# Thermal entry length of the cold finger, inferred from mid-height temperatures

## 1. Model

A carrier gas flows along $x$ between a hot susceptor ($y=0$, temperature $T_s$) and a cold ceiling ($y=H$, temperature $T_c$). The wall temperatures hold for all $x\ge 0$. The gas enters at $x=0$ with uniform temperature $T_0$. Write

$$\Delta T=T_s-T_c,\qquad T_m=\tfrac12\,(T_s+T_c).$$

Premises:

1. The state is steady and two-dimensional, and the pressure $p$ is uniform. The flow is prescribed; buoyancy is left out.
2. Plug flow: there is no transverse velocity, and the mass flux $G=\rho U$ is the same at every height. Continuity then makes $G$ independent of $x$, although the density $\rho$ and the speed $U$ each vary with temperature.
3. The gas is ideal. Its specific heat $c_p$ and thermal conductivity $k$ are constants, independent of temperature and pressure.
4. Heat is carried along $x$ by the flow and along $y$ by conduction. Radiative exchange with the gas, viscous heating and heats of reaction are left out. Axial conduction is left out until Section 8.

The energy balance is

$$G c_p\,\frac{\partial T}{\partial x}=k\,\frac{\partial^2T}{\partial y^2}.\tag{1}$$

## 2. Forward problem

The $x$-independent solution of (1) is the linear conduction profile $T_s-\Delta T\,y/H$. The cold finger is the tongue of entering gas that is still colder than this profile. Its measure is the deficit

$$D(x,y)=T_s-\Delta T\,\frac yH-T(x,y).$$

$D$ obeys (1) and vanishes on both walls. Insert a mode $\sin(n\pi y/H)\,e^{-x/x_n}$ with $n=1,2,\dots$ This gives $Gc_p/x_n=k\,n^2\pi^2/H^2$, so $x_n=x_T/n^2$ with

$$\boxed{x_T=\frac{\rho U c_pH^2}{\pi^2k}}\tag{2}$$

The slowest mode, $n=1$, decays over $x_T$, the thermal entry length. By premise 3, pressure enters (2) through $G$ alone. Hence:

- At fixed mass flux, $x_T$ is independent of pressure.
- At fixed speed and fixed reference temperature, $G\propto p$ and $x_T\propto p$.

The full solution is the sine series

$$D=\sum_{n=1}^\infty b_n\sin\frac{n\pi y}{H}\;e^{-n^2x/x_T}.\tag{3}$$

The inlet condition fixes the coefficients:

$$b_n=\frac2H\int_0^H\Big(T_s-T_0-\Delta T\,\frac yH\Big)\sin\frac{n\pi y}{H}\,dy=\frac{2}{n\pi}\Big[(T_s-T_0)-(-1)^n(T_c-T_0)\Big].$$

For odd $n$ this is $4(T_m-T_0)/(n\pi)$, and for even $n$ it is $2\Delta T/(n\pi)$.

At mid-height the even modes vanish and the linear profile equals $T_m$. With $\lambda=1/x_T$,

$$T_m-T(x,H/2)=A\Big(e^{-\lambda x}-\tfrac13e^{-9\lambda x}+\tfrac15e^{-25\lambda x}-\dots\Big),\qquad A=\frac4\pi\,(T_m-T_0).\tag{4}$$

The series alternates and its terms decrease. Keeping the first term therefore leaves an error of at most $\tfrac13e^{-8\lambda x}$ times that term. The fitting model is

$$T(x,H/2)=T_m-A\,e^{-\lambda x}.\tag{5}$$

Two consequences for the inversion:

- $G$, $c_p$, $H$ and $k$ appear in (4) through the single combination $x_T$. Temperatures along the mid-plane cannot separate them, so $k$ requires independent values of the other three.
- A shift of the origin of $x$ rescales $A$ in (5) and leaves $\lambda$ unchanged. The position of the inlet is needed for $T_0$ but not for $x_T$.

## 3. Data and task

The reactor is a channel for oxide deposition with N₂ as carrier. Its height is $H$ = 15 mm, and its walls are at $T_s$ = 700 K and $T_c$ = 300 K, so $T_m$ = 500 K. The molecular mass is $m$ = 28 amu. The specific heat is assumed to be that of a rigid diatomic model gas, $c_p$ = 3.5 $k_B/m$ = 1039 J/(kg K).

Speeds are quoted at the reference temperature $T_r$ = 300 K, so $G=pmU/(k_BT_r)$. There are two runs:

- Run I: $p$ = 100 kPa and $U$ = 0.2 m/s.
- Run II: $p$ = 20 kPa and $U$ = 1.0 m/s.

Both have $G$ = 0.225 kg/(m² s). They share the walls, the inlet temperature and the line along which the probe travels, nominally at mid-height.

The readings $T_i$ at $N=5$ stations are made for the exercise and rounded to whole kelvins.

| $i$ | $x_i$ (mm) | $T_i$, run I (K) | $T_i$, run II (K) |
|---|---|---|---|
| 1 | 100 | 392 | 393 |
| 2 | 150 | 427 | 425 |
| 3 | 200 | 448 | 450 |
| 4 | 250 | 465 | 464 |
| 5 | 300 | 477 | 476 |

The errors are taken as Gaussian, of zero mean and mutually independent, with these standard deviations:

- Each reading, rounding included: $\sigma$ = 1 K.
- The value of $T_m$, common to all readings: $\sigma_m$ = 1 K.
- The height of the probe line above the true mid-plane, common to all readings: $\sigma_h$ = 0.05 mm.
- The mass flux, set anew in each run: $\sigma_G/G$ = 1 %.
- The channel height: $\sigma_H$ = 0.1 mm.

The positions $x_i$ and the specific heat are treated as free of error.

**Task.** From run I, infer $x_T$, $k$ and $T_0$ with their uncertainties. From run II, test whether $x_T$ depends on pressure at fixed mass flux. The inferred values are parameters of the model of Section 1.

## 4. Inversion

Form the deficits $D_i=T_m-T_i$ and their logarithms $z_i=\ln D_i$. Temperatures under a logarithm are in kelvins. Equation (5) becomes a straight line,

$$z_i=\ln A-\lambda x_i .$$

To first order, an error $\delta D_i$ changes $z_i$ by $\delta D_i/D_i$. The standard deviation of $z_i$ is thus $\sigma/D_i$, and its least-squares weight is proportional to $D_i^2$. Minimise

$$\chi^2=\frac1{\sigma^2}\sum_iD_i^2\,\big(z_i-\ln A+\lambda x_i\big)^2 .$$

Define

$$W=\sum_iD_i^2,\qquad \bar x=\frac1W\sum_iD_i^2x_i,\qquad \bar z=\frac1W\sum_iD_i^2z_i,$$

$$X_i=x_i-\bar x,\qquad S=\sum_iD_i^2X_i^2 .$$

By construction $\sum_iD_i^2X_i=0$. Setting the derivative of $\chi^2$ with respect to $\ln A$ to zero gives $\ln A=\bar z+\lambda\bar x$. The bracket in $\chi^2$ then reads $z_i-\bar z+\lambda X_i$, and the derivative with respect to $\lambda$ gives the slope:

$$\lambda=-\frac1S\sum_iD_i^2X_i\,z_i,\qquad \ln A=\bar z+\lambda\bar x .\tag{6}$$

The physical parameters follow from (2) and (4):

$$x_T=\frac1\lambda,\qquad k=\frac{Gc_pH^2\lambda}{\pi^2},\qquad T_0=T_m-\frac\pi4A .\tag{7}$$

For run I the sums are $\sqrt W$ = 146.5 K, $\bar x$ = 138.5 mm, $\bar z$ = 4.390 and $\sqrt S$ = 7.566 K m. Equation (6) gives $\lambda$ = 7.536 m⁻¹ and $A$ = 229.1 K. From (7):

- $x_T$ = 132.7 mm,
- $k$ = 0.0401 W/(m K),
- $T_0$ = 320.1 K.

The fitted deficits are $\hat D_i=Ae^{-\lambda x_i}$.

| $i$ | $D_i$ (K) | $\hat D_i$ (K) | $D_i-\hat D_i$ (K) |
|---|---|---|---|
| 1 | 108 | 107.8 | 0.2 |
| 2 | 73 | 74.0 | -1.0 |
| 3 | 52 | 50.8 | 1.2 |
| 4 | 35 | 34.8 | 0.2 |
| 5 | 23 | 23.9 | -0.9 |

The minimum is $\chi^2$ = 3.4. A linear fit with Gaussian errors and $N-2=3$ degrees of freedom has a $\chi^2$ of mean 3 and standard deviation $\sqrt6$. The value found lies within one standard deviation of the mean, so one exponential describes the readings within their stated errors.

## 5. How errors carry through

### Linear response

Perturb error-free data by small amounts $\delta D_i$. The weights change too, but in the normal equations each weight multiplies a residual, and the residuals of error-free data vanish. The change of the weights therefore acts at second order.

The fitted curve stands in for the error-free data. From here on, $W$, $\bar x$, $X_i$ and $S$ are formed with $\hat D_i$, which gives $\sqrt W$ = 146.5 K, $\bar x$ = 138.5 mm and $\sqrt S$ = 7.593 K m. Put $\delta z_i=\delta D_i/\hat D_i$ into (6):

$$\delta\lambda=-\frac1S\sum_i\hat D_iX_i\,\delta D_i,\qquad \delta\ln A=\frac1W\sum_i\hat D_i\,\delta D_i+\bar x\,\delta\lambda .\tag{8}$$

Differentiate (7):

$$\frac{\delta x_T}{x_T}=-\frac{\delta\lambda}{\lambda},\qquad \frac{\delta k}{k}=\frac{\delta\lambda}{\lambda}+\frac{\delta G}{G}+2\,\frac{\delta H}{H},\qquad \delta T_0=\delta T_m-\frac\pi4A\,\delta\ln A .\tag{9}$$

Each $\delta$ means the value used or inferred minus the true value. Every error in the deficits is now a pattern $\delta D_i$ to be inserted into (8).

### Reading errors

Here the $\delta D_i$ are independent, each of variance $\sigma^2$. The two sums in (8) have variances $\sigma^2S$ and $\sigma^2W$. Their covariance is $\sigma^2\sum_i\hat D_i^2X_i=0$. Therefore

$$\sigma_\lambda^2=\frac{\sigma^2}{S},\qquad \sigma_{\ln A}^2=\sigma^2\Big(\frac1W+\frac{\bar x^2}{S}\Big),\qquad \operatorname{cov}(\ln A,\lambda)=\frac{\sigma^2\bar x}{S}.\tag{10}$$

The relative error of $x_T$ from the readings is $r=\sigma x_T/\sqrt S$ = 1.75 %, or 2.3 mm. The error of $T_0$ is $\tfrac\pi4A\,\sigma_{\ln A}$ = 3.5 K.

The correlation coefficient of $\ln A$ and $\lambda$ is $\bar x/\sqrt{\bar x^2+S/W}$ = 0.94. It is positive because $A$ is an extrapolation to the inlet: a steeper line through $(\bar x,\bar z)$ has a higher intercept.

### Error in the asymptote

Let the value used for $T_m$ be too high by $\epsilon$. Then $\delta D_i=\epsilon$ at every station. Define

$$P_0=\sum_i\hat D_i,\qquad P_1=\sum_i\hat D_iX_i .$$

Equations (8) and (9) give

$$\frac{\delta x_T}{x_T}=\frac{x_TP_1}{S}\,\epsilon,\qquad \delta T_0=\Big[1-\frac\pi4A\Big(\frac{P_0}{W}-\frac{\bar xP_1}{S}\Big)\Big]\epsilon .\tag{11}$$

With $P_0$ = 291 K and $P_1$ = 7.55 K m, an error $\epsilon=\sigma_m$ lengthens $x_T$ by 1.74 % and raises $T_0$ by 1.8 K. The constant raises the small downstream deficits by a larger fraction than the upstream ones and so flattens the logarithmic slope.

Repeating every reading $M$ times multiplies $W$, $S$, $P_0$ and $P_1$ by $M$. The standard deviations in (10) fall as $M^{-1/2}$, while the shifts (11) stay the same.

### Error in the probe height

Let the probe travel at $y=H/2+h$. The apparent deficit is

$$T_m-T=\Delta T\,\frac hH+D(x,H/2+h).$$

At mid-height the odd modes of (3) have zero slope in $y$. An even mode $n=2j$ has slope $(2\Delta T/H)(-1)^je^{-4j^2\lambda x}$. To first order in $h$,

$$\delta D_i=\frac{\Delta T}{H}\,h\,g_i,\qquad g_i=1+2\sum_{j=1}^\infty(-1)^je^{-4j^2\lambda x_i}.\tag{12}$$

The factor $g_i$ runs from 0.902 at the first station to 1.000 at the last. A height error thus acts nearly as an offset, scaled by the gradient $\Delta T/H$ = 26.7 K/mm. Insert (12) into (8) and (9):

$$\frac{\delta x_T}{x_T}=\frac{x_T\,\Delta T\,h}{SH}\sum_i\hat D_iX_i\,g_i,\qquad \delta T_0=-\frac{\pi A\,\Delta T\,h}{4H}\sum_i\hat D_i\,g_i\Big(\frac1W-\frac{\bar xX_i}{S}\Big).$$

A probe too high by $h=\sigma_h$ lengthens $x_T$ by 2.43 % and raises $T_0$ by 1.4 K.

## 6. Error budget and result

The five sources are independent, so their contributions add in quadrature. The errors of $G$ and $H$ enter $k$ through (9) and do not enter the fit.

| Source | $x_T$ (%) | $k$ (%) | $T_0$ (K) |
|---|---|---|---|
| Readings | 1.75 | 1.75 | 3.5 |
| Asymptote $T_m$ | 1.74 | 1.74 | 1.8 |
| Probe height | 2.43 | 2.43 | 1.4 |
| Mass flux | 0 | 1.00 | 0 |
| Channel height | 0 | 1.33 | 0 |
| Combined | 3.46 | 3.84 | 4.2 |

Result for run I, with standard uncertainties:

- Entry length: $x_T$ = (132.7 ± 4.6) mm.
- Conductivity of the model gas: $k$ = (0.0401 ± 0.0015) W/(m K).
- Inlet temperature: $T_0$ = (320.1 ± 4.2) K.

The probe height is the largest contribution for $x_T$ and $k$. The reading errors are the largest for $T_0$. Unlimited repetition of the readings would remove the first row and leave an uncertainty of 2.99 % in $x_T$.

## 7. Cost of an unknown asymptote

Suppose that $T_m$ is not given and is fitted as a third parameter. Write (5) as $T_i=T_m-e^{a-\lambda X_i}$ with $a=\ln A-\lambda\bar x$, and linearise at fixed $\bar x$:

$$\delta T_i=\delta T_m-\hat D_i\,\delta a+\hat D_iX_i\,\delta\lambda .$$

The three parameters act along the vectors $(1,\dots,1)$, $(\hat D_i)$ and $(\hat D_iX_i)$. The last two are orthogonal, with squared lengths $W$ and $S$. The scalar products of the first with these two are $P_0$ and $P_1$. Its part orthogonal to both therefore has the squared length

$$Q=N-\frac{P_0^2}{W}-\frac{P_1^2}{S}.$$

Least squares determines $T_m$ from the projection of the data on this orthogonal part, with variance $\sigma^2/Q$. That projection is uncorrelated with the two sums in (8). The error of the fitted $T_m$ passes into $\lambda$ with the factor $-P_1/S$, so

$$\sigma_\lambda^2=\frac{\sigma^2}{S}\Big(1+\frac{P_1^2}{SQ}\Big).\tag{13}$$

Here $Q$ = 0.059, against $N=5$: over these stations a constant is nearly a linear combination of the other two vectors. The readings alone would fix $T_m$ to 4.1 K. The reading error of $x_T$ would grow by a factor of 4.2, to 7.4 %. This exceeds the 2.5 % obtained from the first two rows of the budget, where $T_m$ is given.

## 8. Two terms left out of the fit

**Higher modes.** By the bound below (4), the one-mode form is in error by at most 0.080 % at the first station, and by less downstream. The leading omitted term is the pattern

$$\delta D_i=-\tfrac13A\,e^{-9\lambda x_i}.$$

Through (8) and (9) it lengthens the fitted $x_T$ by 0.082 %.

**Axial conduction.** Add $k\,\partial^2T/\partial x^2$ to the right side of (1). The linear profile remains a solution. The mode $\sin(\pi y/H)\,e^{-x/L}$ now requires

$$-\frac{Gc_p}{L}=k\Big(\frac1{L^2}-\frac{\pi^2}{H^2}\Big).$$

Use $Gc_p/k=\pi^2x_T/H^2$, with $x_T$ still defined by (2):

$$x_T=L-\frac{H^2}{\pi^2L}.\tag{14}$$

In this extended model the fit returns the decay length $L$. The $x_T$ to be used for $k$ is shorter by the fraction $(H/\pi L)^2$ = 0.13 %.

Each of the two corrections is less than a tenth of the reading error $r$. Neither is applied in Section 6.

## 9. Pressure test

Apply (6), (7) and (10) to run II. With reading errors alone:

| Run | $p$ (kPa) | $x_T$ (mm) | $T_0$ (K) |
|---|---|---|---|
| I | 100 | 132.7 ± 2.3 | 320.1 ± 3.5 |
| II | 20 | 134.9 ± 2.4 | 323.2 ± 3.4 |

To test premise 3, allow $k\propto p^s$. Each run still has a constant $k$, because its pressure is uniform. At fixed $G$, equation (2) gives $x_T\propto p^{-s}$, so

$$s=\frac{\ln(x_{T,\mathrm{II}}/x_{T,\mathrm I})}{\ln(p_{\mathrm I}/p_{\mathrm{II}})}.$$

Under the hypothesis $s=0$, the two runs have the same error-free deficits. The common errors of $T_m$ and of the probe height then shift both lengths by the same fraction and cancel in the ratio. The channel height cancels as well. The reading errors and the two settings of the mass flux remain:

$$\sigma_s=\frac{\sqrt{r_{\mathrm I}^2+r_{\mathrm{II}}^2+2(\sigma_G/G)^2}}{\ln(p_{\mathrm I}/p_{\mathrm{II}})}.$$

The data give $s$ = 0.010 ± 0.018, which is within one standard deviation of zero. They are consistent with an entry length that is independent of pressure at fixed mass flux.

The mid-height deficits of run I (100 kPa) and run II (20 kPa), plotted against $x$, follow the same decay at their common mass flux. The curves are the one-mode form (5) and the series (4), both with the values of run I, $A$ = 229.1 K and $x_T$ = 132.7 mm. They are indistinguishable at all five stations and part only near the inlet, where the series levels off at $T_m-T_0$ = 180 K while the single mode continues up towards $A$.

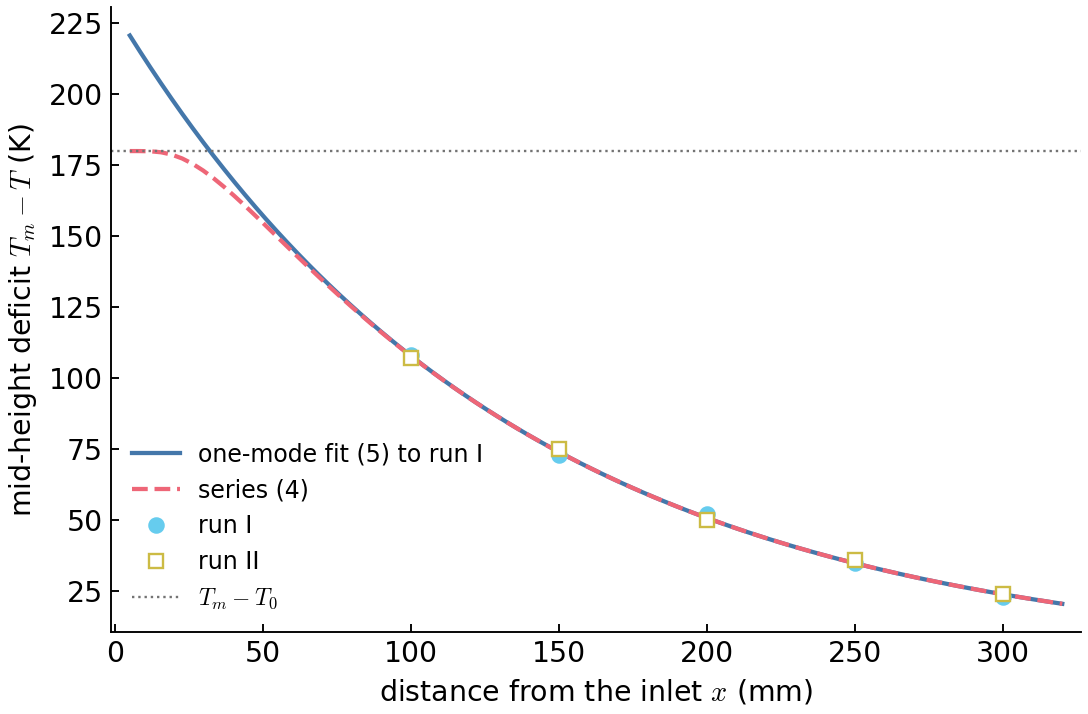

If the pressure were lowered to 20 kPa with the speed kept at 0.2 m/s, the mass flux would fall in proportion to $p$. Equation (2), with the $k$ of run I, predicts $x_T$ = 26.5 mm for that case.

## 10. Spacing of two stations

Keep the first station, with deficit $\hat D_1$, and place one more at a distance $d=u\,x_T$ downstream. With $T_m$ given, $\lambda=\ln(D_1/D_2)/d$. The errors of the two logarithms are independent, and $\hat D_2=\hat D_1e^{-u}$, so

$$\frac{\sigma_\lambda}{\lambda}=\frac{\sigma}{\hat D_1}\,\frac{\sqrt{1+e^{2u}}}{u}.\tag{15}$$

This diverges for $u\to0$, where the baseline vanishes, and for $u\to\infty$, where the second deficit vanishes. Setting the derivative to zero gives

$$(u-1)\,e^{2u}=1 .$$

The left side is negative for $u<1$ and rises monotonically from zero for $u>1$, so there is one root, $u$ = 1.109. For run I the spacing that minimises the reading error is $d$ = 147 mm. The pair then gives $x_T$ with a reading error of 2.7 %, against 1.7 % for the five stations.